\section*{Swing of a Schottky-barrier nanowire transistor: the fixed tunnelling distance}

\subsection*{Model}

A gate-all-around Si wire (radius $R$, dielectric constant $\varepsilon_s$) in an oxide (thickness $t$, dielectric constant $\varepsilon_{ox}$) has a NiSi$_2$ source at $x=0$. The channel is long compared with the screening length $\lambda$ and holds no charge. Take the potential parabolic across the wire, $\psi=\psi_c(x)+c(x)\,r^2/R^2$, and the field in the oxide radial. With the gate voltage $V$ measured from flat band, continuity of the displacement at $r=R$ gives $V-\psi_c=c\,[1+2(\varepsilon_s/\varepsilon_{ox})\ln(1+t/R)]$. Laplace's equation on the axis, $\psi_c''+4c/R^2=0$, becomes
\begin{equation}
\psi_c''=\frac{\psi_c-V}{\lambda^2},\qquad
\lambda^2=\frac{R^2}{4}\left[1+\frac{2\varepsilon_s}{\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right)\right].
\label{eq:lambda}
\end{equation}

Energies are measured from the source Fermi level, and $q>0$ is the elementary charge. One conduction subband carries the current; its edge $U(x)$ follows $-q\psi_c$. The contact fixes $U(0)=\Phi_B$, independent of $V$. Far from the contact $U=E_0$, with $\mathrm{d}E_0/\mathrm{d}V=-q$ (ideal gate control). Once the channel band lies below the contact barrier,
\begin{equation}
U(x)=E_0+\Delta\,e^{-x/\lambda},\qquad \Delta=\Phi_B-E_0>0 .
\end{equation}

Transport premises: electrons move ballistically; the drain absorbs all that arrive and returns none; holes are left out; $E_0\gg kT$, so the source occupation is $e^{-E/kT}$. With transmission $\mathcal T(E)$ and subband degeneracy $\nu$, the Landauer formula reads
\begin{equation}
I=\frac{\nu q}{h}\int_{E_0}^{\infty}\mathcal T(E)\,e^{-E/kT}\,\mathrm{d}E
\equiv\frac{\nu qkT}{h}\,e^{-\Phi_B/kT}K(b),\qquad b=\frac{\Delta}{kT}.
\label{eq:current}
\end{equation}
The factor $K$ is the gain over emission across the barrier top. Since $\mathrm{d}b/\mathrm{d}V=q/kT$, the swing is
\begin{equation}
S\equiv\left(\frac{\mathrm{d}\log_{10}I}{\mathrm{d}V}\right)^{-1}=\frac{kT}{q}\,\frac{\ln 10}{\eta},\qquad
\eta=\frac{\mathrm{d}\ln K}{\mathrm{d}b}.
\label{eq:swing}
\end{equation}

\subsection*{Where the assumption enters}

Set $\mathcal T=1$ at energies where the barrier is thinner than $d$, that is for $E>U(d)$, and $\mathcal T=0$ below. The integral in \eqref{eq:current} then starts at $U(d)=\Phi_B-\Delta(1-e^{-d/\lambda})$, so
\begin{equation}
\ln K=b\,\eta_0,\qquad \eta_0=1-e^{-d/\lambda}.
\label{eq:step}
\end{equation}
\emph{Assume that $d$ does not depend on the gate voltage.} Then $\eta=\eta_0$, and the swing is
\begin{equation}
S_0=\frac{kT}{q}\,\frac{\ln 10}{1-e^{-d/\lambda}}.
\label{eq:S0}
\end{equation}

The step shape by itself is no restriction. Any transmission with $0<\mathcal T<1$ for $E_0<E<\Phi_B$ and $\mathcal T=1$ above gives $1<K<e^b$. Equation \eqref{eq:step} then defines one distance $d(\Delta)$ that reproduces the current at each bias; from here on $d$ means this distance. The assumption enters when \eqref{eq:step} is differentiated. Without it,
\begin{equation}
\eta=\eta_0+\delta,\qquad
\delta=b\,\frac{\mathrm{d}\eta_0}{\mathrm{d}b}=\frac{\Delta}{\lambda}\,e^{-d/\lambda}\,\frac{\mathrm{d}d}{\mathrm{d}\Delta},\qquad
\frac{S}{S_0}-1=-\frac{\delta}{\eta_0+\delta},
\label{eq:delta}
\end{equation}
where $S_0$ is evaluated with the $d$ of the same bias. A distance that grows with gate voltage makes $S<S_0$; one that shrinks makes $S>S_0$.

\subsection*{Dropping it: WKB transmission}

Take a parabolic band of mass $m$. Put $\mathcal T=e^{-G}$, with the WKB exponent $G$, for $E_0<E<\Phi_B$, and $\mathcal T=1$ above. Label the energy by an angle, $E=E_0+\Delta\cos^2\theta$ with $0<\theta<\pi/2$; the turning point $x_t$ obeys $e^{-x_t/\lambda}=\cos^2\theta$. Substitute $e^{-x/\lambda}=\cos^2\theta+v^2$:
\begin{equation}
G=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(U-E)}\,\mathrm{d}x
=\frac{4\lambda\sqrt{2m\Delta}}{\hbar}\int_0^{\sin\theta}\frac{v^2\,\mathrm{d}v}{v^2+\cos^2\theta}.
\end{equation}
Hence
\begin{equation}
G=a\sqrt b\,(\sin\theta-\theta\cos\theta),\qquad a=\frac{4\lambda\sqrt{2mkT}}{\hbar}.
\label{eq:G}
\end{equation}
Energies above the barrier contribute 1 to $K$. Below it $|\mathrm{d}E|=\Delta\sin2\theta\,\mathrm{d}\theta$, so
\begin{equation}
K=1+b\int_0^{\pi/2}\sin2\theta\;e^{f}\,\mathrm{d}\theta,\qquad f=b\sin^2\theta-G .
\label{eq:K}
\end{equation}
Differentiate under the integral, using $G\propto\sqrt b$:
\begin{equation}
\eta=\frac1K\int_0^{\pi/2}\sin2\theta\left(1+b\sin^2\theta-\frac G2\right)e^{f}\,\mathrm{d}\theta .
\label{eq:eta}
\end{equation}
Thus $\eta_0=(\ln K)/b$ and $\delta=\eta-\eta_0$ are fixed by the two numbers $a$ and $b$. At given $\Delta$, the barrier height $\Phi_B$ drops out.

\emph{The correction takes both signs.} The bracket in \eqref{eq:G} has derivative $\theta\sin\theta$ and rises from 0 to 1. Therefore $G\le a\sqrt b$ and
\begin{equation}
1+e^{-a\sqrt b}\,(e^b-1)\le K<e^b .
\end{equation}
At fixed $a$, both bounds give $(\ln K)/b\to1$ for $b\to0$ and for $b\to\infty$. As a function of $b$, the distance $d$ diverges at both ends and has a minimum in between. There $\delta=0$ and $S=S_0$.

\subsection*{The first correction in closed form}

From $\partial f/\partial\theta=\sin\theta\,(2b\cos\theta-a\sqrt b\,\theta)$, the exponent has a single maximum $\theta_*$:
\begin{equation}
\frac{\theta_*}{\cos\theta_*}=\frac{2\sqrt b}{a},\qquad
\left.\frac{\partial^2f}{\partial\theta^2}\right|_*=-\frac{b\,w\sin2\theta_*}{\theta_*},\qquad
w=1+\theta_*\tan\theta_* .
\label{eq:saddle}
\end{equation}
A star marks values at $\theta_*$. Take $b$ large at fixed $\theta_*$, so that $f$ is $b$ times a fixed function of $\theta$ and Laplace's method applies. The term 1 in \eqref{eq:K} drops out because $f_*>0$. The Gaussian integral gives
\begin{equation}
\ln K\simeq f_*+\ln P,\qquad P^2=\frac{2\pi b\,\theta_*\sin2\theta_*}{w}.
\label{eq:laplace}
\end{equation}

Now differentiate with respect to $b$ at fixed $a$. Since $f$ is stationary in $\theta$,
\begin{equation}
\frac{\mathrm{d}f_*}{\mathrm{d}b}=\sin^2\theta_*-\frac{G_*}{2b}=\frac{f_*}{b}+\frac{G_*}{2b}.
\end{equation}
Equation \eqref{eq:saddle} gives $\mathrm{d}\theta_*/\mathrm{d}\ln b=\theta_*/2w$, so
\begin{equation}
p\equiv\frac{\mathrm{d}\ln P}{\mathrm{d}\ln b}
=\frac12+\frac1{4w}\left[2\theta_*\cot2\theta_*+\frac{1-\theta_*^2\sec^2\theta_*}{w}\right].
\end{equation}
Subtracting $\eta_0\simeq(f_*+\ln P)/b$ from $\eta\simeq\mathrm{d}f_*/\mathrm{d}b+p/b$ leaves the correction:
\begin{equation}
S=\frac{kT}{q}\,\frac{\ln10}{1-e^{-d/\lambda}+\delta},\qquad
\delta\simeq\frac{kT}{\Delta}\left(\frac{G_*}{2}+p-\ln P\right).
\label{eq:result}
\end{equation}
The term $G_*/2$ is positive: it comes from the maximum of $f$ growing faster than in proportion to $b$. The terms $p-\ln P$ come from the effective width $PkT$ of the energy window that carries the current. Eliminating $a$ with \eqref{eq:saddle} puts the whole denominator in the form
\begin{equation}
\eta\simeq1-\frac{\sin2\theta_*}{2\theta_*}+\frac pb .
\end{equation}

\subsection*{Size for the Si wire with NiSi$_2$ contacts}

Take $R$ = 5 nm, $t$ = 2 nm and $T$ = 300 K. For the wire use the compiled bulk value $\varepsilon_s$ = 11.7 (Ioffe Institute). Assumed parameters: $\varepsilon_{ox}$ = 4, a tunnelling mass of 0.2 free-electron masses, and a NiSi$_2$/Si barrier $\Phi_B$ = 0.6 eV. The results below are those of this model.

Then $\lambda$ = 4.31 nm, $a$ = 6.35 and $(kT/q)\ln10$ = 59.5 mV per decade. In the table, $d$, $S_0$, $S$ and the first value of $S/S_0-1$ come from numerical integration of \eqref{eq:K} and \eqref{eq:eta}. The last column uses the closed forms \eqref{eq:laplace} and \eqref{eq:result}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\Delta$ & $b$ & $d$ & $S_0$ & $S$ & \multicolumn{2}{c}{$S/S_0-1$ (\%)}\\
(eV) & & (nm) & (mV/dec) & (mV/dec) & integral & closed form\\
\hline
0.1 & 3.87 & 2.01 & 160 & 179 & 12.0 & 5.0\\
0.2 & 7.74 & 1.91 & 166 & 166 & -0.3 & 2.2\\
0.3 & 11.6 & 1.96 & 163 & 150 & -8.1 & -6.8\\
0.4 & 15.5 & 2.04 & 158 & 137 & -12.8 & -12.3\\
\hline
\end{tabular}
\end{center}

In all rows $E_0$ is at least 0.20 eV. The Boltzmann occupation therefore differs from the Fermi function by a fraction of at most $e^{-E_0/kT}$, which is at most 0.044\,\%. The gap between the last two columns narrows as $b$ grows, from 6.9 to 0.6 percentage points.

At $\Delta$ = 0.3 eV the terms of \eqref{eq:result} are $G_*/2$ = 1.55, $p$ = 0.494 and $\ln P$ = 1.73. The last cancels more than three quarters of the sum of the other two.

The correction changes sign between $\Delta$ = 0.1 eV and 0.3 eV, so a minimum of $d$ lies within the tabulated range. The largest tabulated $d$ exceeds the smallest by 6.8\,\%. With $d$ matched to the current, the swing lies 12\,\% above the fixed-distance value \eqref{eq:S0} at $\Delta$ = 0.1 eV and 13\,\% below it at $\Delta$ = 0.4 eV.

Letting $d$ vary with the gate voltage when \eqref{eq:step} is differentiated turns $S_0$ into $S$; the figure shows both against $\Delta$ for this wire, with $a$ = 6.35 and $T$ = 300 K. While $S_0$ stays nearly flat, $S$ falls steadily and crosses it near $\Delta$ = 0.2 eV, where $d$ has its minimum. The closed form, from \eqref{eq:laplace} and \eqref{eq:result}, underestimates $S$ at small $\Delta$ and approaches the numerical result as $\Delta$ grows.

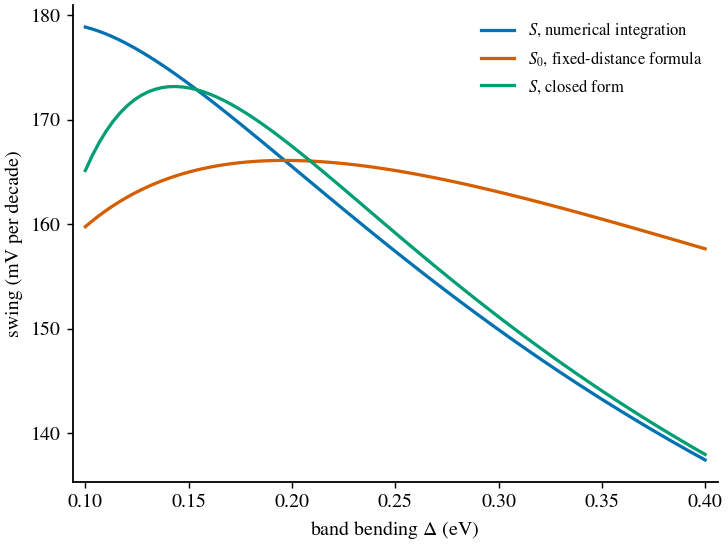

